## Forbidden pitch under off-axis illumination

Off-axis illumination can be tuned so that two diffraction orders of a chosen grating stay in phase through focus. Among pitches from the tuned one up to the pitch where order $+1$ enters, another pitch then loses contrast fastest. This section derives that pitch and its focal depth.

### Premises and conventions

1. The mask is a thin grating with lines along $y$. Its pitch, referred to the wafer, is $p$. The order amplitudes $a_m=a_{-m}$ are real and do not depend on the angle of incidence.
2. Imaging is scalar, and the lens is free of aberration apart from defocus. The vacuum wavelength is $\lambda$, the image-space index is $n$, and the numerical aperture is $\mathrm{NA}$.
3. A plane wave in image space is labelled by $u=n\sin\theta$ along $x$. The lens passes it if $|u|\le \mathrm{NA}$.
4. The source is a dipole: two mutually incoherent points of equal strength at $u=\pm\sigma_c\mathrm{NA}$, with $1/2<\sigma_c<1$.
5. The distance from best focus is $z$, and the defocus phase is kept to second order in $u/n$.
6. Lines and spaces are equal, with $a_0,a_1\neq0$ and $a_m=0$ for every even $m\neq0$. This premise is relaxed in one paragraph below.

### Tuning the dipole

For the pole at $u_0=\sigma_c\mathrm{NA}$, order $m$ leaves the lens at

$$u_m=u_0+\frac{m\lambda}{p}.$$

Orders $0$ and $-1$ lie symmetrically about the axis when $u_{-1}=-u_0$. This defines the tuned pitch

$$p_0=\frac{\lambda}{2\sigma_c\mathrm{NA}},\qquad u_0=\frac{\lambda}{2p_0}.$$

### Dephasing of the two orders

Propagation over $z$ multiplies a plane wave by $\exp(i\varphi)$, with

$$\varphi(u)=\frac{2\pi z}{\lambda}\sqrt{n^2-u^2}\simeq\frac{2\pi nz}{\lambda}-\frac{\pi z}{n\lambda}u^2 .$$

The first term is common to all orders. The phase of order $-1$ relative to order $0$ is therefore

$$\psi=\varphi(u_{-1})-\varphi(u_0)=\frac{\pi z}{n\lambda}\left[u_0^2-\left(u_0-\frac{\lambda}{p}\right)^2\right].$$

Expanding the square leaves $2u_0\lambda/p-\lambda^2/p^2$. With $u_0=\lambda/(2p_0)$ this gives

$$\boxed{\;\psi(p)=\frac{\pi\lambda z}{n}\,\frac1p\left(\frac1{p_0}-\frac1p\right)\;}$$

The phase vanishes at $p=p_0$ for every $z$.

### From dephasing to loss of contrast

Orders $0$ and $-1$ from the first pole interfere to give

$$I_+(x)=a_0^2+a_1^2+2a_0a_1\cos\left(\frac{2\pi x}{p}-\psi\right).$$

For a single pole, the dephasing shifts the fringes sideways and leaves their contrast unchanged. The second pole is the mirror image of the first, so $I_-(x)=I_+(-x)$ and its fringes shift the other way. The average of the two intensities is

$$I(x)=a_0^2+a_1^2+2a_0a_1\cos\psi\,\cos\frac{2\pi x}{p}.$$

Defocus thus multiplies the fundamental by $\cos\psi$.

Further captured orders do not change this factor unless order $+1$ of the first pole is among them. The fundamental arises from pairs of neighbouring orders. One member of each pair is even, and its amplitude vanishes unless it is order $0$. The mean intensity is a sum of squared moduli and does not depend on $z$, so the contrast of the fundamental also falls by the factor $\cos\psi$.

### Where further orders enter

For the first pole, order $-2$ is captured when $\sigma_c\mathrm{NA}-2\lambda/p\ge-\mathrm{NA}$. Order $+1$ is captured when $\sigma_c\mathrm{NA}+\lambda/p\le\mathrm{NA}$. The entry pitches are

$$p_a=\frac{2\lambda}{\mathrm{NA}(1+\sigma_c)},\qquad p_b=\frac{\lambda}{\mathrm{NA}(1-\sigma_c)}.$$

Since $2p_0=\lambda/(\sigma_c\mathrm{NA})$, the inequality $p_a<2p_0$ is equivalent to $\sigma_c<1$, and $2p_0<p_b$ is equivalent to $\sigma_c>1/2$. Likewise $p_0<p_a$ is equivalent to $\sigma_c>1/3$. Under premise 4,

$$p_0<p_a<2p_0<p_b .$$

### The pitch of least focal depth

For $p_0\le p<p_b$ the factor $\cos\psi$ applies. Completing the square gives

$$\frac1p\left(\frac1{p_0}-\frac1p\right)=\frac1{4p_0^2}-\left(\frac1p-\frac1{2p_0}\right)^2 .$$

At fixed $z>0$, $\psi$ is therefore largest at $p=2p_0$, where order $-1$ travels along the axis and

$$\psi_{\max}=\frac{\pi\lambda z}{4np_0^2}=\frac{\pi\sigma_c^2\mathrm{NA}^2z}{n\lambda}.$$

Let the image be accepted while the fundamental keeps at least a fraction $c$ of its best-focus value, with $0<c<1$. The limit is $|\psi|=\arccos c$. The total focal depth, counted on both sides of focus, is smallest at $p=2p_0$:

$$\boxed{\;\mathrm{DOF}_{\min}=\frac{8np_0^2}{\pi\lambda}\arccos c=\frac{2n\lambda}{\pi\sigma_c^2\mathrm{NA}^2}\arccos c\;}$$

**Pitches beyond $p_b$.** Order $+1$ now also interferes with order $0$. Their relative phase has magnitude

$$\psi'=\frac{\pi\lambda z}{n}\,\frac1p\left(\frac1p+\frac1{p_0}\right),$$

and the fundamental relative to best focus is $\tfrac12(\cos\psi+\cos\psi')$. For $p\ge p_b$,

$$\psi'\le\frac{\pi\mathrm{NA}^2z}{n\lambda}(1-\sigma_c^2).$$

If $\sigma_c^2>1/2$, this bound is below $\psi_{\max}$, and $\psi<\psi_{\max}$ as well. The cosine decreases from $0$ to $\pi$, so the factor stays above $\cos\psi_{\max}$ while $\psi_{\max}\le\pi$. The pitch $2p_0$ then has the least focal depth among all $p\ge p_0$.

**Unequal lines and spaces.** Let $a_2\neq0$ and $a_0+a_2\neq0$. Near $2p_0$, order $-2$ is captured and interferes with order $-1$. Their phase difference is

$$\psi_2=\frac{\pi\lambda z}{n}\,\frac1p\left(\frac1{p_0}-\frac3p\right),$$

and the fundamental relative to best focus becomes

$$R=\frac{a_0\cos\psi+a_2\cos\psi_2}{a_0+a_2}.$$

At $p=2p_0$, $\psi_2=-\psi_{\max}$, so $R=\cos\psi_{\max}$ whatever the value of $a_2$. With the amplitudes held fixed, the slope there is

$$\left.\frac{dR}{d(1/p)}\right|_{2p_0}=-\frac{2\pi\lambda z}{np_0}\,\frac{a_2}{a_0+a_2}\sin\psi_{\max}.$$

For $0<\psi_{\max}<\pi$ the slope is not zero, so the minimum moves away from $2p_0$. It moves to shorter pitch if $a_2/(a_0+a_2)>0$ and to longer pitch if this ratio is negative.

### Numerical illustration: an annular source

Take $\lambda=$ 193 nm, $\mathrm{NA}=$ 0.85, $n=$ 1, and a uniform annulus from $\sigma=$ 0.6 to 0.9. Its mean radius, $\sigma_c=$ 0.750, defines the comparison dipole, for which

- the tuned pitch is $p_0=$ 151 nm;
- the forbidden pitch is $2p_0=$ 303 nm;
- the entry pitches are $p_a=$ 259 nm and $p_b=$ 908 nm.

With an assumed acceptance fraction $c=$ 0.8, the dipole has a total focal depth of 195 nm at $2p_0$.

Pitch $p$ is varied between $p_0$ and $p_b$ in the plot of the dipole's total focal depth for three acceptance fractions $c$, with $\lambda=$ 193 nm, $\mathrm{NA}=$ 0.85, $n=$ 1 and $\sigma_c=$ 0.75 held fixed. Each curve has its minimum at $2p_0$ and rises more steeply towards $p_0$ than towards longer pitches. A larger $c$ reduces the focal depth at every pitch but leaves the minimum in place.

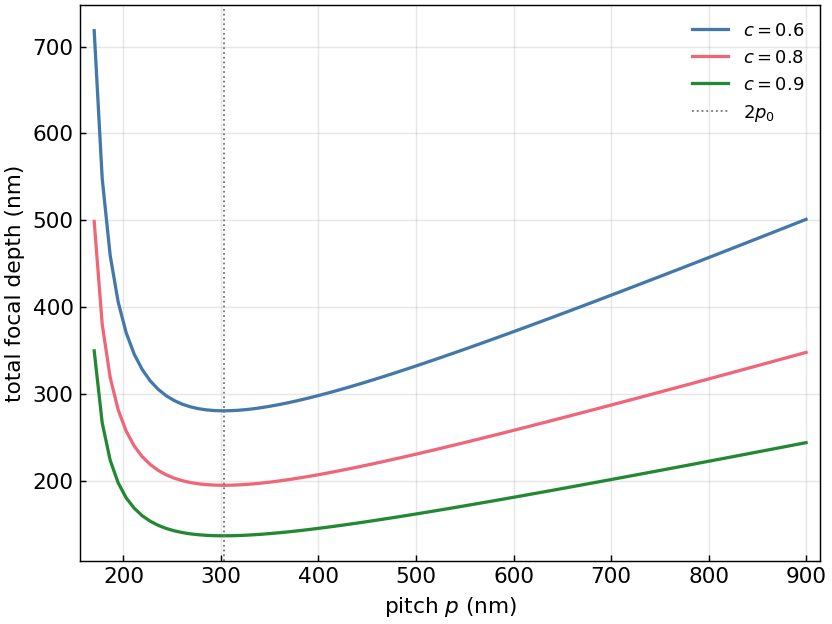

The annulus itself requires an average over its area. Let a source point have normalized radius $s$ and angle $\alpha$ from the $x$ axis, and let $q=\lambda/(p\,\mathrm{NA})$. Order $-1$ is captured if $s^2-2qs\cos\alpha+q^2\le1$, that is, for $|\alpha|\le\alpha_m$ with

$$\cos\alpha_m(s)=\frac{s^2+q^2-1}{2qs}.$$

At the three pitches below, the right-hand side lies between $-1$ and $1$ across the annulus. The phase follows from the same quadratic defocus term:

$$\psi(s,\alpha)=\frac{\pi\mathrm{NA}^2z}{n\lambda}\,(2qs\cos\alpha-q^2).$$

Order $+1$ contributes the mirror-image terms, which cancel the sine parts. The fundamental relative to best focus is thus

$$M=\frac{\displaystyle\int s\,ds\int_0^{\alpha_m(s)}\cos\psi(s,\alpha)\,d\alpha}{\displaystyle\int s\,\alpha_m(s)\,ds},$$

with $s$ running across the annulus. At a defocus of 100 nm, equal lines and spaces give:

| Pitch | $p$ (nm) | Dipole, $\cos\psi$ | Annulus, $M$ |
|---|---:|---:|---:|
| $p_0$ | 151 | 1.00 | 0.950 |
| $2p_0$ | 303 | 0.789 | 0.896 |
| $3p_0$ | 454 | 0.832 | 0.919 |

Of these three pitches, $2p_0$ loses the most contrast under both sources. The annulus loses less there than the dipole.

The quadratic premise can be checked at $2p_0$. It gives a dipole phase of 0.662 rad, whereas the unexpanded square root gives

$$\frac{2\pi nz}{\lambda}\left[1-\sqrt{1-\left(\frac{\sigma_c\mathrm{NA}}{n}\right)^2}\right],$$

or 0.747 rad. The dipole's contrast loss at this defocus is therefore larger without the expansion. Between $p_0$ and $p_b$ the position $2p_0$ is unchanged, since $\sqrt{n^2-u_{-1}^2}$ is greatest when order $-1$ lies on the axis.